Student: You say every phonon level at the X point of diamond is doubly degenerate. A cubic crystal has plenty of symmetry, but why should it forbid a single level there?

Lecturer: Let me fix the premises first. The motion is harmonic. The lattice is fcc with cubic edge L, so its vectors are (L/2)(n₁, n₂, n₃) with integers whose sum is even. Sublattice 1 sits on the lattice vectors R, and sublattice 2 sits on R + τ with τ = (L/4)(1, 1, 1). In diamond both carry the same atom. I take X as k = (2π/L)(0, 0, 1). The Bloch factor is then real:

η(R) = exp(ik·R) = (−1)^n₃.

The displacements are e₁η(R) on sublattice 1 and e₂η(R) on sublattice 2. I write the six components as x₁, y₁, z₁, x₂, y₂, z₂. The z motions are longitudinal, and the x and y motions are transverse.

Student: And how does a symmetry operation act on those six numbers?

Lecturer: An operation r → Pr + t carries each atom's displacement along and rotates it by P. A pure lattice translation t therefore multiplies the pattern by η(t), which is +1 or −1. I need three operations:

C: (x, y, z) → (x, −y, −z)
m: (x, y, z) → (y, x, z)
J: r → −r + τ

C and m keep each sublattice in place. J is inversion about a bond midpoint and exchanges the sublattices. All three send k to k or −k, and these are equivalent because 2k is a reciprocal lattice vector.

Student: C is a rotation and J is an inversion. Inversion commutes with every rotation.

Lecturer: Their matrix parts commute, but the operations do not. Apply them in both orders:

CJ: r → −Cr + Cτ
JC: r → −Cr + τ

So JC is CJ followed by the translation τ − Cτ = (L/2)(0, 1, 1). That vector has n₃ = 1, so its factor is η = −1. On every pattern at X,

JC = −CJ.

Student: Fine, a minus sign. Where is the degeneracy?

Lecturer: J² = 1, so J has eigenvalues +1 and −1. If Jv = v, then J(Cv) = −CJv = −Cv. C thus maps each eigenspace of J into the other, and it is invertible, so the two have equal dimension. Every space on which both operators act has even dimension. That holds for each frequency level, because symmetry operations turn a mode into a mode of the same frequency.

Student: Even is not the same as two. Why not irreducible representations of dimension four?

Lecturer: Count. Oh has 16 point operations that send the z axis to itself. They are the eight generated by C and m, and J times those eight. With each translation replaced by its η, they multiply up to fixed signs. For irreducible representations with such a fixed set of signs, the squared dimensions add up to the number of operations, here 16. With even dimensions there are two possibilities: one representation of dimension 4, or four of dimension 2. In the first case every representation space at X would have a dimension divisible by 4. Our displacement space has dimension 6, so that case is excluded. All irreducible representations at X are two-dimensional, and there are four of them.

Student: Then six components make three pairs. Which pairs?

Lecturer: We need the action on components. For sublattice 2, C sends R + τ to CR + Cτ, and Cτ differs from τ by a lattice vector with η = −1. This gives an extra minus sign on sublattice 2:

C: x₁, y₁, z₁ → x₁, −y₁, −z₁ and x₂, y₂, z₂ → −x₂, y₂, z₂
m: x₁ ↔ y₁, x₂ ↔ y₂, with z₁ and z₂ unchanged
J: e₁ → −e₁ placed on sublattice 2, e₂ → −e₂ placed on sublattice 1

Now form two products. D = CmCm is the half turn about z. It gives +1 on z₁ and z₂, and −1 on the four transverse components. G = JCmC is the operation (x, y, z) → (y, x, −z) + τ. It exchanges x₁ with y₂ and y₁ with x₂, and it sends z₁ to −z₂ and z₂ to −z₁.

On the transverse components G commutes with C, m and J, so its eigenspaces there are invariant. The three pairs are:

X1: z₁ and z₂, trace of G equal to 0
X3: x₁ + y₂ and y₁ + x₂, where G = +1, trace 2
X4: x₁ − y₂ and y₁ − x₂, where G = −1, trace −2

The labels X3 and X4 are fixed here by the sign of G. The traces differ, so the three representations are inequivalent. The displacements contain X1 + X3 + X4, and the fourth representation, X2, is absent.

Student: So you have the modes without having mentioned a single force?

Lecturer: Yes. The force-constant matrix commutes with all the operations. By Schur's lemma it is a plain number on each of three inequivalent irreducible pairs. This holds for harmonic forces of any range that respect the crystal symmetry. The frequencies themselves need a model.

Student: Then give me one, with nearest neighbours, and don't skip the signs.

Lecturer: Let each bond store the energy ½(u₁ − u₂)·Φ(u₁ − u₂). The bond along [111] has a threefold axis and a mirror plane that exchanges x and y. Φ must be unchanged by cyclic permutation of the axes and by that exchange, so its diagonal entries all equal a and its off-diagonal entries all equal b. I assume a > b > 0. The four bonds from an atom of sublattice 1, and the η of the cell each one reaches, are:

(L/4)(1, 1, 1), η = +1
(L/4)(1, −1, −1), η = −1
(L/4)(−1, 1, −1), η = −1
(L/4)(−1, −1, 1), η = +1

Half turns about the atom carry the first bond into the others. In bond j the entry between directions α and β is therefore b times the product of the signs of those two bond components. The equations of motion at X are

M₁ω²e₁ = Σ Φⱼ(e₁ − ηⱼe₂)
M₂ω²e₂ = Σ Φⱼ(e₂ − ηⱼe₁)

In Σ Φⱼ the off-diagonal entries cancel, which leaves 4a times the unit matrix. In Σ ηⱼΦⱼ the diagonal entries cancel, since a(1 − 1 − 1 + 1) = 0. The xy entry has signs +, −, −, + from the bonds and the same signs from η, so it adds up to 4b. The xz entry gives b(1 + 1 − 1 − 1) = 0, and the yz entry gives b(1 − 1 + 1 − 1) = 0. Hence

M₁ω²z₁ = 4a z₁
M₂ω²z₂ = 4a z₂
M₁ω²x₁ = 4a x₁ − 4b y₂
M₂ω²y₂ = 4a y₂ − 4b x₁

and the last two hold again with x and y exchanged. In diamond M₁ = M₂ = M, and inserting the three pairs gives

X1 (longitudinal): Mω² = 4a
X3 (lower transverse): Mω² = 4(a − b)
X4 (upper transverse): Mω² = 4(a + b)

Each value occurs twice.

Student: In the longitudinal level z₁ can move while sublattice 2 stands still. But I could equally take z₁ + z₂, where both move. Which one is the real mode?

Lecturer: In diamond either choice is a mode, because the level is degenerate and any combination has the same frequency. Zincblende removes that freedom. Put different atoms on the two sublattices. J exchanges them, so J is lost, and so are the seven other operations that exchange sublattices. The eight generated by C and m remain. They all leave the origin atom fixed, so no translation signs enter, and they form the ordinary point group D2d.

Student: Losing J removes the reason for the degeneracy. It does not prove that the levels split.

Lecturer: Right, so look at what remains. On z₁ we have C = −1 and m = +1. On z₂ we have C = +1 and m = +1. These are two different one-dimensional representations, X3 and X1 of the zincblende group. They are new labels, distinct from the diamond ones. Since C still commutes with the force constants, no force of any range can couple z₁ to z₂. D still separates both from the transverse components. Each longitudinal mode therefore moves one sublattice only, with

ω² = K₁/M₁ or ω² = K₂/M₂,

where K₁ and K₂ are the diagonal force constants for z₁ and z₂. Symmetry no longer requires these to be equal. In the nearest-neighbour model K₁ = K₂ = 4a, so unequal masses do split the level.

Student: What if I put the origin on the other atom? Does the physics change?

Lecturer: Only the labels do. The corresponding half turn about a sublattice 2 atom is C followed by the translation (L/2)(0, 1, 1), which has η = −1. The sign of C flips on both modes, and the names X1 and X3 trade places. The displacement patterns stay the same.

Student: And the transverse pairs? They have lost J as well.

Lecturer: They stay double for another reason. On (x₁, y₁), C is diagonal with entries 1 and −1, and m exchanges the two components, so C and m anticommute there. A one-dimensional invariant subspace would need two nonzero numbers that anticommute, which is impossible. The pair is irreducible, and it is called X5. The pair (y₂, x₂) transforms in exactly the same way, so X5 occurs twice. The full content is X1 + X3 + 2X5. Two copies of the same representation can mix, and the equations for x₁ and y₂ do mix them:

(ω² − 4a/M₁)(ω² − 4a/M₂) = 16b²/(M₁M₂).

Solving this quadratic gives

ω² = 2a(1/M₁ + 1/M₂) ± 2√[a²(1/M₁ − 1/M₂)² + 4b²/(M₁M₂)].

Student: Could one of those transverse levels land between the two longitudinal ones?

Lecturer: Not in this model. Between 4a/M₁ and 4a/M₂ the left side of the product equation is zero or negative, while the right side is positive. One transverse root lies below both longitudinal values and the other lies above both.

Student: Then show me a crystal where the gap is large.

Lecturer: Take AlSb, with Al on sublattice 1 and Sb on sublattice 2. The masses are 26.982 amu and 121.76 amu. For the force constants I assume the model values a = 45 N/m and b = 30 N/m, so the frequencies belong to the model. Call the lower longitudinal level LA and the upper one LO. With f = ω/2π,

LA, Sb moves alone: f = (1/2π)√(4a/M₂) = 4.75 THz
LO, Al moves alone: f = (1/2π)√(4a/M₁) = 10.1 THz

The gap is 5.34 THz. The ratio LO/LA is √(M₂/M₁) = 2.12, in which the assumed a cancels. The transverse levels, each double, lie at 3.36 THz and 10.6 THz, outside the longitudinal gap. With equal masses the same two formulas would give one longitudinal frequency, the X1 doublet of diamond.

M₁, the mass on sublattice 1, is varied in the plot, while M₂ = 121.76 amu, a = 45 N/m and b = 30 N/m stay fixed. The two longitudinal levels cross at M₁ = M₂ and are split everywhere else. One transverse level stays below both of them and the other stays above.

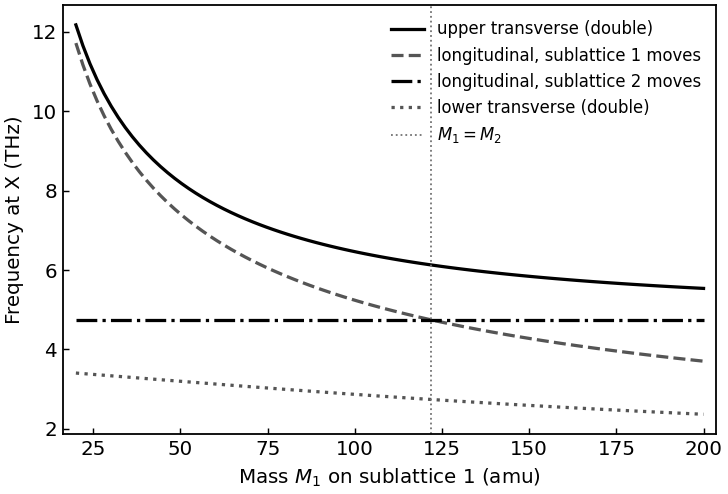

